\section{Dynamical-symmetry selection rules for high harmonics}

A point operation combined with a time shift can leave a driven system unchanged. It can then restrict the orders of the harmonics, their polarisations or both. For a threefold layer such as monolayer MoS$_2$ under circularly polarised light, the in-plane orders are $3q\pm1$, with opposite senses of rotation for the two signs.

\subsection{Premises and conventions}

The electron charge is $-e$. The field is uniform over the system and enters through a vector potential $\mathbf A(t)$ of period $T=2\pi/\omega$, with $\mathbf E=-\dot{\mathbf A}$. The Hamiltonian at time $t$ is $H[\mathbf A(t)]$, and the total current operator is
\begin{equation}
\mathbf J[\mathbf A]=-\frac{\partial H[\mathbf A]}{\partial \mathbf A}.
\label{eq:current}
\end{equation}
For $H=(\mathbf p+e\mathbf A)^2/2m+V$ this gives $-e(\mathbf p+e\mathbf A)/m$, which is charge times velocity.

Let $O$ be an orthogonal $3\times3$ matrix, $U$ the unitary operator that represents it on the electrons, spin included, and $\tau$ a time shift. There are three premises.

\textbf{P1, the medium.} Rotating the electrons is equivalent to rotating the field:
\begin{equation}
U\,H[\mathbf A]\,U^\dagger=H[O\mathbf A].
\label{eq:medium}
\end{equation}

\textbf{P2, the field.} The time shift acts on the field as $O$ does:
\begin{equation}
\mathbf A(t+\tau)=O\,\mathbf A(t).
\label{eq:field}
\end{equation}

\textbf{P3, the state.} The density operator is a mixture of Floquet modes,
\begin{equation}
\rho(t)=\sum_a p_a\,|\phi_a(t)\rangle\langle\phi_a(t)|,\qquad
\bigl(H[\mathbf A(t)]-i\hbar\partial_t\bigr)\phi_a=\varepsilon_a\phi_a,
\label{eq:state}
\end{equation}
where $\phi_a(t+T)=\phi_a(t)$. The symmetry operation defined in Step 1 maps this set of modes onto itself, up to phases, and a mode and its image have equal weights.

\subsection{Step 1: the Floquet Hamiltonian is invariant}

Let $K=H[\mathbf A(t)]-i\hbar\partial_t$ and define $(S\phi)(t)=U\phi(t-\tau)$. Equations \eqref{eq:field} and \eqref{eq:medium} give
\begin{equation}
H[\mathbf A(t)]=H[O\mathbf A(t-\tau)]=U\,H[\mathbf A(t-\tau)]\,U^\dagger .
\end{equation}
Therefore
\begin{equation}
(KS\phi)(t)=U\bigl(H[\mathbf A(t-\tau)]-i\hbar\partial_t\bigr)\phi(t-\tau)=(SK\phi)(t),
\end{equation}
so $K$ and $S$ commute, and $S\phi_a$ is again a mode with quasi-energy $\varepsilon_a$. If $\varepsilon_a$ is nondegenerate among the $T$-periodic modes, $S\phi_a$ equals $\phi_a$ times a phase, and that mode taken alone satisfies P3.

Under P3 the operation $S$ permutes terms of equal weight in \eqref{eq:state}. Hence $U\rho(t-\tau)U^\dagger=\rho(t)$, or
\begin{equation}
\rho(t+\tau)=U\,\rho(t)\,U^\dagger .
\label{eq:rho}
\end{equation}

\subsection{Step 2: the current inherits the symmetry}

Differentiate \eqref{eq:medium} with respect to $A_i$ and use the chain rule on the right:
\begin{equation}
U J_i[\mathbf A]U^\dagger=\sum_j O_{ji}\,J_j[O\mathbf A].
\end{equation}
Multiplying by $O$ and using $OO^{\mathsf T}=1$ gives $U^\dagger\mathbf J[O\mathbf A]U=O\,\mathbf J[\mathbf A]$. The measured current is $\mathbf j(t)=\mathrm{Tr}\,\rho(t)\mathbf J[\mathbf A(t)]$. With \eqref{eq:rho}, \eqref{eq:field} and the cyclic property of the trace,
\begin{equation}
\mathbf j(t+\tau)=\mathrm{Tr}\,\rho(t)\,U^\dagger\mathbf J[O\mathbf A(t)]U=O\,\mathbf j(t).
\label{eq:main}
\end{equation}

\subsection{Step 3: rotation by $2\pi/N$ with shift $T/N$}

Let $O$ be the counterclockwise rotation by $2\pi/N$ about $z$, and $\tau=T/N$. The combination $j_+=j_x+ij_y$ acquires a phase under this rotation, so \eqref{eq:main} becomes
\begin{equation}
j_+(t+T/N)=e^{2\pi i/N}j_+(t).
\end{equation}
The current is $T$-periodic. Insert $j_+(t)=\sum_m c_m e^{im\omega t}$, where $m$ runs over all integers:
\begin{equation}
c_m\left(e^{2\pi i(m-1)/N}-1\right)=0
\quad\Longrightarrow\quad c_m=0\ \text{unless}\ m=qN+1,
\label{eq:rule}
\end{equation}
with $q$ any integer. The harmonic order is $n=|m|$. A term with $m>0$ rotates counterclockwise and one with $m<0$ clockwise. The allowed orders are therefore
\begin{equation}
n=qN+1\ (q\ge0,\ \text{counterclockwise}),\qquad
n=qN-1\ (q\ge1,\ \text{clockwise}).
\end{equation}
Both senses can occur at one order $n$ only if $n-1$ and $n+1$ are both divisible by $N$, which requires $N$ to divide 2. For $N\ge3$ each allowed in-plane harmonic is thus circular.

The component $j_z$ is unchanged by the rotation, so \eqref{eq:main} restricts it to orders $qN$.

\subsection{Spin and the double group}

Applying $S$ $N$ times shifts time by a full period and rotates by $2\pi$. On $T$-periodic modes this gives
\begin{equation}
S^N=U^N=e^{-2\pi iJ_z/\hbar}=\pm1,
\end{equation}
with the minus sign for an odd number of electrons. An eigenvalue $\sigma$ of $S$ then obeys $\sigma^N=\pm1$, and the two signs correspond to single-valued and double-valued representations. Since $\rho$ contains each mode once as a ket and once as a bra, $\sigma$ cancels. Rule \eqref{eq:rule} is the same in both cases, and it holds with spin-orbit coupling as long as P1 does.

\subsection{Three applications}

\textbf{Inversion.} Take $O=-1$ and $\tau=T/2$. P2 requires $\mathbf A(t+T/2)=-\mathbf A(t)$, which a single-frequency field of any polarisation satisfies. Equation \eqref{eq:main} gives $\mathbf j(t+T/2)=-\mathbf j(t)$, so $(-1)^m=-1$ for each nonzero component and the orders are odd.

\textbf{Counter-rotating $\omega$--$2\omega$ drive of an isotropic medium.} The field is
\begin{equation}
A_x+iA_y=a_1e^{i\omega t}+a_2e^{-2i\omega t}.
\end{equation}
A shift by $T/3$ multiplies the first term by $e^{2\pi i/3}$ and the second by $e^{-4\pi i/3}=e^{2\pi i/3}$. P2 holds with $N=3$ for any complex $a_1,a_2$. The medium satisfies P1 for every rotation, so the in-plane orders are $3q\pm1$.

\textbf{Monolayer MoS$_2$.} The layer is modelled as a free, flat sheet of point group $D_{3h}$ in the plane $z=0$. It is driven at normal incidence by
\begin{equation}
\mathbf A=A_0(\cos\omega t,\sin\omega t,0).
\end{equation}
This field satisfies P2 for every rotation angle $\omega\tau$, while the threefold axis supplies P1 for $2\pi/3$. Together they give $N=3$. The orders $1,4,7,\dots$ rotate with the drive and $2,5,8,\dots$ against it. The horizontal mirror, used with $\tau=0$, gives $j_z=-j_z=0$ when the state satisfies P3 for it. The counter-rotating $\omega$--$2\omega$ field gives the same in-plane orders in this layer, because field and crystal share the rotation by $2\pi/3$.

\subsection{Numerical illustration: electrons in one valley}

As a one-band, spinless model of the layer, take a triangular lattice with one $s$-like orbital per site. Its side is set to the bulk in-plane lattice constant of MoS$_2$, $a=3.16$ \AA\ (compiled value, arXiv:1605.07067). Let $\boldsymbol\delta_l$ have length $a$ and angle $\theta_l=2\pi l/3$, with $l=0,1,2$. The assumed band is
\begin{equation}
\varepsilon(\mathbf k)=2J\sum_{l}\cos(\mathbf k\cdot\boldsymbol\delta_l),\qquad J>0.
\end{equation}
The electron occupies the Bloch state at $\mathbf K=(4\pi/3a,0)$. There $\mathbf K\cdot\boldsymbol\delta_l$ equals $\kappa=4\pi/3$ modulo $2\pi$ for all three $l$. The threefold rotation permutes the $\boldsymbol\delta_l$, so it leaves this state unchanged and P3 holds.

The field changes $\varepsilon(\mathbf K)$ to $\varepsilon(\mathbf K+e\mathbf A/\hbar)$. Equation \eqref{eq:current} then gives
\begin{equation}
j_+=\frac{2eJa}{\hbar}\sum_l e^{i\theta_l}\sin\bigl[\kappa+x\cos(\omega t-\theta_l)\bigr],\qquad
x=\frac{eA_0a}{\hbar}=\frac{eE_0a}{\hbar\omega},
\end{equation}
where $E_0=\omega A_0$. The Jacobi--Anger series $e^{ix\cos u}=\sum_m i^mJ_m(x)e^{imu}$, with Bessel functions $J_m$, and its complex conjugate for real $x$ and $u$ give
\begin{equation}
\sin(\kappa+x\cos u)=\sum_m J_m(x)\sin\!\left(\kappa+\frac{m\pi}{2}\right)e^{imu}.
\end{equation}
With $u=\omega t-\theta_l$ the coefficients are
\begin{equation}
c_m=\frac{2eJa}{\hbar}J_m(x)\sin\!\left(\kappa+\frac{m\pi}{2}\right)\sum_{l=0}^{2}e^{2\pi il(1-m)/3}.
\label{eq:cm}
\end{equation}
The last sum is 3 for $m=3q+1$ and 0 otherwise, which is rule \eqref{eq:rule}.

For a photon energy of 0.25 eV and a field amplitude in the layer of 1 V/nm, $x=1.26$. The hopping $J$ cancels in the ratios:

\begin{center}
\begin{tabular}{ccccc}
order $n$ & $m$ & rotation & photon energy (eV) & $|c_m/c_1|$ (per cent)\\
\hline
1 & $1$ & with drive & 0.25 & 100\\
2 & $-2$ & against drive & 0.50 & 58.8\\
3 & none & absent & 0.75 & 0\\
4 & $4$ & with drive & 1.00 & 2.07\\
5 & $-5$ & against drive & 1.25 & 0.153
\end{tabular}
\end{center}

The even orders here depend on the valley occupation. The model band obeys $\varepsilon(-\mathbf k)=\varepsilon(\mathbf k)$, but inversion takes $\mathbf K$ to $-\mathbf K$, so the one-valley state violates P3 for inversion. Filling both valleys equally adds \eqref{eq:cm} for $\kappa$ and $-\kappa$. Since
\begin{equation}
\sin\!\left(\kappa+\frac{m\pi}{2}\right)+\sin\!\left(-\kappa+\frac{m\pi}{2}\right)=2\cos\kappa\,\sin\frac{m\pi}{2},
\end{equation}
the even orders cancel and this model retains the orders $6q\pm1$. They form a subset of the orders $3q\pm1$ that the threefold dynamical symmetry allows.

How does the strength of the allowed harmonics from a single valley depend on the driving field? The ratios $|c_m/c_1|$ are plotted against $E_0$ for the state at $\mathbf K$, with the photon energy fixed at 0.25 eV and the lattice constant at 3.16 \AA. All three ratios rise with the field; order 2 overtakes the fundamental at 1.52 V/nm, while orders 4 and 5 stay below it throughout the range shown.

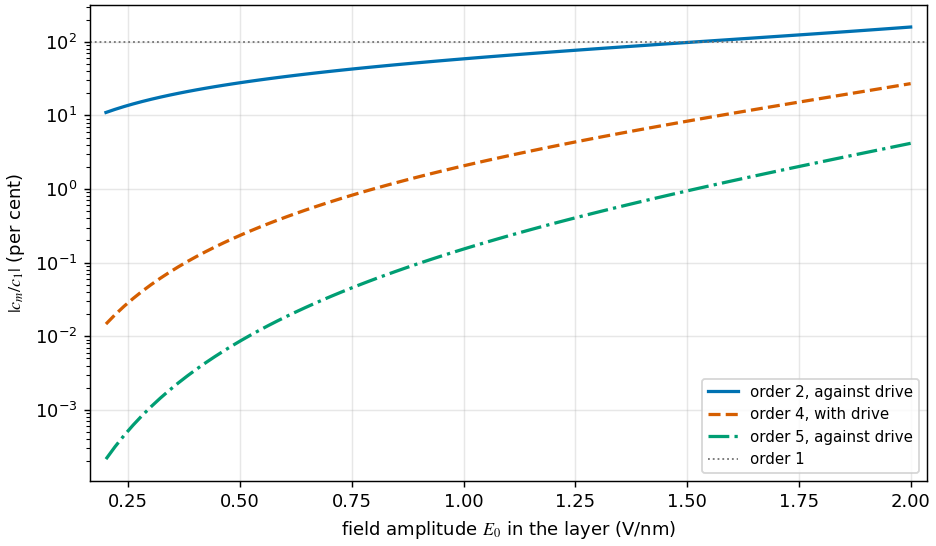

